Stiff-limit error of reaction-diffusion splitting, and two parameters recovered from it

Let a solver alternate diffusion steps of length h, each free of discretisation error, with reaction steps that fully restore a mobile fraction p. A mode of wavenumber k is then multiplied per step by

g = 1 − p(1 − exp(−q)),  q = Dm k² h,  (1)

where Dm is the diffusivity of the mobile species. For small q its decay rate is too low by the fraction (1 − p)q/2. Notes 1 to 6 fill in this statement. Notes 7 to 12 use it backwards, to find p and Dm from the output of a solver.

Note 1, at "mobile fraction"

In the model, silicon self-interstitials are either mobile, with density m, or bound to immobile carbon, with density n. The carbon is uniform and in such excess that the capture rate a is a positive constant, as is the release rate b:

∂m/∂t = Dm ∂²m/∂x² − am + bn,  ∂n/∂t = am − bn.

The slab 0 ≤ x ≤ L has no flux through its faces, so the decaying modes are cos kx with k = jπ/L, j = 1, 2, … The equations are linear and the modes evolve independently. From here on m and n are the amplitudes of one mode, and

u = m + n,  Λ = a + b,  p = b/Λ,  κ = Dm k².

The reaction by itself conserves u and gives d(m − pu)/dt = −Λ(m − pu). Over a time h it shrinks the departure from m = pu by the factor E = exp(−Λh). Full restoration means E = 0, the stiff limit Λ → ∞ at fixed p and h.

Note 2, at "decay rate"

The reference is the rate of the unsplit equations. A solution proportional to exp(−γt) requires γ² − (κ + Λ)γ + pκΛ = 0. The smaller root, expanded in κ/Λ, is

γ = pκ[1 − (1 − p)κ/Λ + …].  (2)

In the stiff limit it becomes γ₀ = pκ = Deff k², with Deff = pDm. This rate contains p and Dm as a product, so no set of such rates can separate them.

Note 3, at "multiplied per step"

A step starts from m = pu and n = (1 − p)u. Diffusion multiplies m by z = exp(−q) and leaves n unchanged, so the total becomes (pz + 1 − p)u = gu. The reaction redistributes this total without changing it, and the next step starts from the same proportions. This proves (1). The solver's decay rate and its fractional deficit are defined by

γₕ = −(ln g)/h,  η = 1 − γₕ/γ₀ = 1 + (ln g)/(pq).

Note 4, at "too low"

Let w = pz/g, the mobile fraction at the end of the diffusion step. The first three derivatives of ln g with respect to q are −w, w(1 − w) and −w(1 − w)(1 − 2w). At q = 0 we have ln g = 0 and w = p, so

η = (1 − p)q/2 − (1 − p)(1 − 2p)q²/6 + O(q³).  (3)

Taylor's theorem with the Lagrange remainder gives η = w(1 − w)q/(2p), with w taken at a point between 0 and q, where 0 < w < p. Hence η is positive for every q > 0. Since w(1 − w) increases up to w = 1/2,

0 < η < (1 − p)q/2  for p ≤ 1/2.  (4)

The error is set by q, which is 1/p times the decay per step γ₀h = pq. A mode can therefore change little in each step and still have a badly wrong rate. Moreover g > 1 − p, so γₕ stays below −ln(1 − p)/h however large k is: one step cannot remove more than the mobile part of a mode.

Note 5, at "alternate"

On the column (m, n), diffusion acts as Z = diag(z, 1). Full restoration acts as the matrix P with rows (p, p) and (1 − p, 1 − p), for which P² = P and PZP = gP. In the stiff limit half a reaction step is also P, so the symmetric (Strang) sequence of half reaction, diffusion, half reaction gives the factor g again. The other symmetric sequence, √Z P √Z, is similar to PZ and has the eigenvalues g and 0. Both orderings thus keep the first-order error (3).

Note 6, at "fully"

For E > 0 the reaction matrix is P + E(1 − P), with 1 the unit matrix. Its product with Z has determinant Ez and trace g + Eg₁, where g₁ = p + (1 − p)z. Because gg₁ = z + p(1 − p)(1 − z)², the eigenvalues μ obey

(μ − g)(μ − Eg₁) = Ep(1 − p)(1 − z)².

For small q at fixed Λh, the root near 1 is μ = g + p(1 − p)q²E/(1 − E) + O(q³). Its rate −(ln μ)/h is pκ[1 − (1 − p)(q/2) coth(Λh/2) + …]. Measured against (2), in which κ/Λ = q/(Λh), the deficit is

(1 − p)(q/2)[coth(Λh/2) − 2/(Λh)] + O(q²).

For Λh → ∞ the bracket tends to 1 and the leading term of (3) returns. For small Λh the bracket is Λh/6 to leading order, and the deficit is (1 − p)κΛh²/12. The error is second order in h when the step resolves the reaction and first order in the stiff limit.

Note 7, the inverse problem

A solver with E = 0 runs this model in a slab of thickness L = 10 µm. It starts from the mode j = 1 in local equilibrium and reports the amplitude ratio A = u(T)/u(0) at T = 1000 s. Six runs form three pairs, with steps h and 2h; a prime marks the run with the doubled step. The readings are made for the exercise and rounded to four decimals.

Pair | h (s) | A | 2h (s) | A′
I | 0.1 | 0.3907 | 0.2 | 0.4083
II | 1 | 0.5339 | 2 | 0.6500
III | 5 | 0.8198 | 10 | 0.9048

Find p, Dm and Deff, with their standard errors. They are parameters of the model in the solver, not measured properties of silicon. The settings L, T and h are taken to be free of error.

Note 8, the inversion

A run has N = T/h steps, so A = g^N, and each reading gives the loss per step

ℓ = 1 − A^(1/N).  (5)

By (1), the two losses of a pair are ℓ = p(1 − z) and ℓ′ = p(1 − z²), where z and q belong to the shorter step. Their ratio is 1 + z, free of p. Therefore

z = ℓ′/ℓ − 1,  q = −ln z,  Dm = q/(k²h),  p = ℓ/(1 − z) = ℓ²/(2ℓ − ℓ′).  (6)

A pair fits the model if 1 < ℓ′/ℓ < 2 and the resulting p is below 1, and the solution is then unique. The splitting error thus separates the two parameters that γ₀ merges.

Pair | q | p | Dm (µm²/s) | Deff (µm²/s)
I | 0.09855 | 0.0010014 | 9.985 | 0.0099988
II | 0.9868 | 0.0010002 | 9.999 | 0.010000
III | 4.965 | 9.9996 × 10⁻⁴ | 10.060 | 0.010060

Note 9, how errors in the readings carry through

We work to first order in the errors, which requires the shift δz to be small against both z and 1 − z. By (5), an error δA changes the loss by the relative amount

ε = δℓ/ℓ = −(1 − ℓ)δA/(NℓA),

and likewise ε′ for the doubled step. From (6), δz = (1 + z)(ε′ − ε), δq = −δz/z and δp/p = ε + δz/(1 − z). With the two amplification factors

U = (1 + exp q)/q,  V = (1 + z)/(1 − z) = coth(q/2),

these relations become

δDm/Dm = U(ε − ε′),
δp/p = ε − V(ε − ε′),
δDeff/Deff = ε + (U − V)(ε − ε′).  (7)

Treat the rounding errors as independent and uniform over an interval of width Δ = 0.0001. Each reading then has the standard deviation Δ/√12, and ε has the standard deviation σ = (1 − ℓ)Δ/(√12 NℓA), with σ′ formed in the same way. The relative standard errors are

s(Dm) = U √(σ² + σ′²),
s(p) = √[(V − 1)²σ² + V²σ′²],
s(Deff) = √[(1 + U − V)²σ² + (U − V)²σ′²].

The covariance of δDm/Dm and δp/p is −U[(V − 1)σ² + Vσ′²], which is negative because V > 1.

Pair | U | V | s(Dm) (%) | s(p) (%) | s(Deff) (%)
I | 21.3 | 20.3 | 0.24 | 0.22 | 0.018
II | 3.73 | 2.19 | 0.050 | 0.025 | 0.027
III | 29.1 | 1.01 | 1.1 | 0.032 | 1.0

Note 10, which steps determine which parameter

For q → 0, both U and V grow as 2/q while U − V tends to 1. The errors of p and Dm become large and opposite, and that of their product tends to 2ε − ε′. In pair I their correlation coefficient is -0.9997. Combining s(p) and s(Dm) as if they were independent would give 0.32 % for Deff, more than ten times the value in the table.

For large q, V tends to 1 and U grows as exp(q)/q. The mobile part of the mode is then almost erased in each step, so the loss gives p directly and hardly responds to Dm. In pair III, s(Dm) is more than ten times s(p).

Only U passes through a minimum when the three factors that multiply ε − ε′ in (7) are plotted against q, on which alone they depend. V falls steadily toward 1 and U − V rises steadily from 1, so pair I, at q = 0.099, determines Deff well but not its two factors, while pair III, at q = 5.0, determines only p well. At q = 0.99, the value for pair II, all three curves are low together.

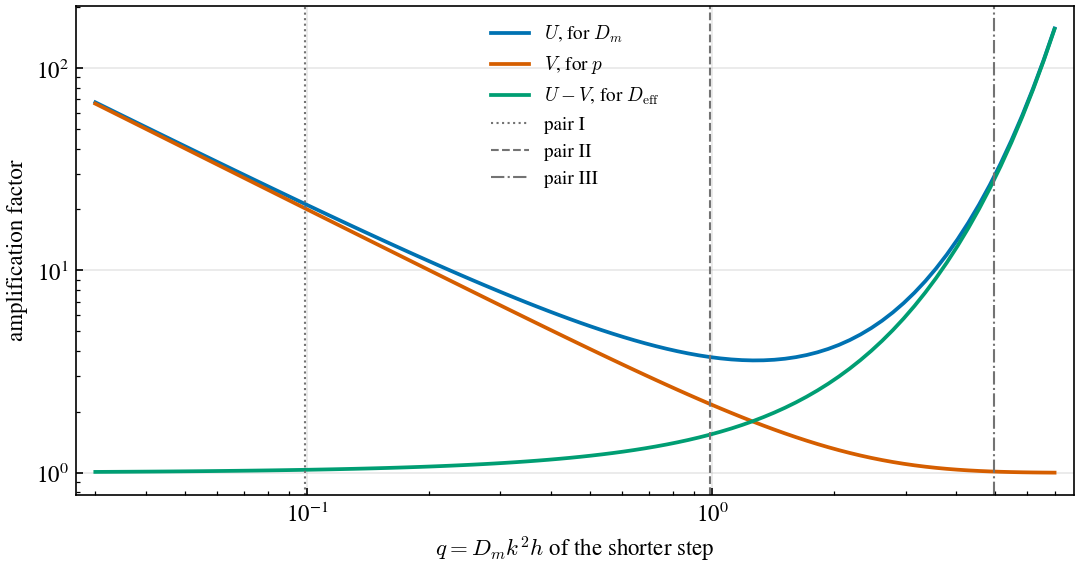

For given ε − ε′, the error of Dm is least where dU/dq = 0, that is, where (q − 1) exp q = 1. The root is q = 1.28, with U = 3.59. Pair II lies closest to this optimum, and it has the smallest errors of the three for both parameters. It gives

p = 0.0010002 ± 2.5 × 10⁻⁷,
Dm = (9.999 ± 0.005) µm²/s.

Note 11, checks on the solution

The four readings outside pair II did not enter these values, so they test the model. With A = g^(T/h), the parameters of pair II predict 0.39066 and 0.40829 for pair I, and 0.81980 and 0.90478 for pair III. Each prediction differs from its reading by less than Δ.

The linearisation can be checked on pair III, where z is smallest, at 0.0070. Shifting its two readings by Δ/2 in opposite directions and applying (5) and (6) afresh gives Dm between 9.82 and 10.33 µm²/s. The half-width of this interval is 2.5 % of the central estimate. For the same shifts (7) gives √3 U(σ + σ′) = 2.5 %.

Note 12, what the parameters imply for the step

With the values of pair II, the unsplit stiff-limit rate is γ₀ = 9.87 × 10⁻⁴ s⁻¹, and the amplitude ratio for h → 0 is exp(−γ₀T) = 0.373. Reading a single run as plain diffusion gives the apparent diffusivity −(ln A)/(k²T) = (1 − η)Deff.

At h = 0.1 s the deficit η is 4.77 %, against the leading term (1 − p)q/2 = 4.93 %. At h = 1 s the decay per step γ₀h is as small as 9.87 × 10⁻⁴, yet the deficit is 36.4 %, below its bound of 49.3 % from (4).

Since the inferred p is below 1/2, (4) guarantees a deficit smaller than a tolerance η₀ whenever

h ≤ 2η₀/[(1 − p)Dm k²].

For η₀ = 1 % and the mode j = 1, this limit is 0.0203 s. To hold the same tolerance for all modes up to the index j, it must be divided by j².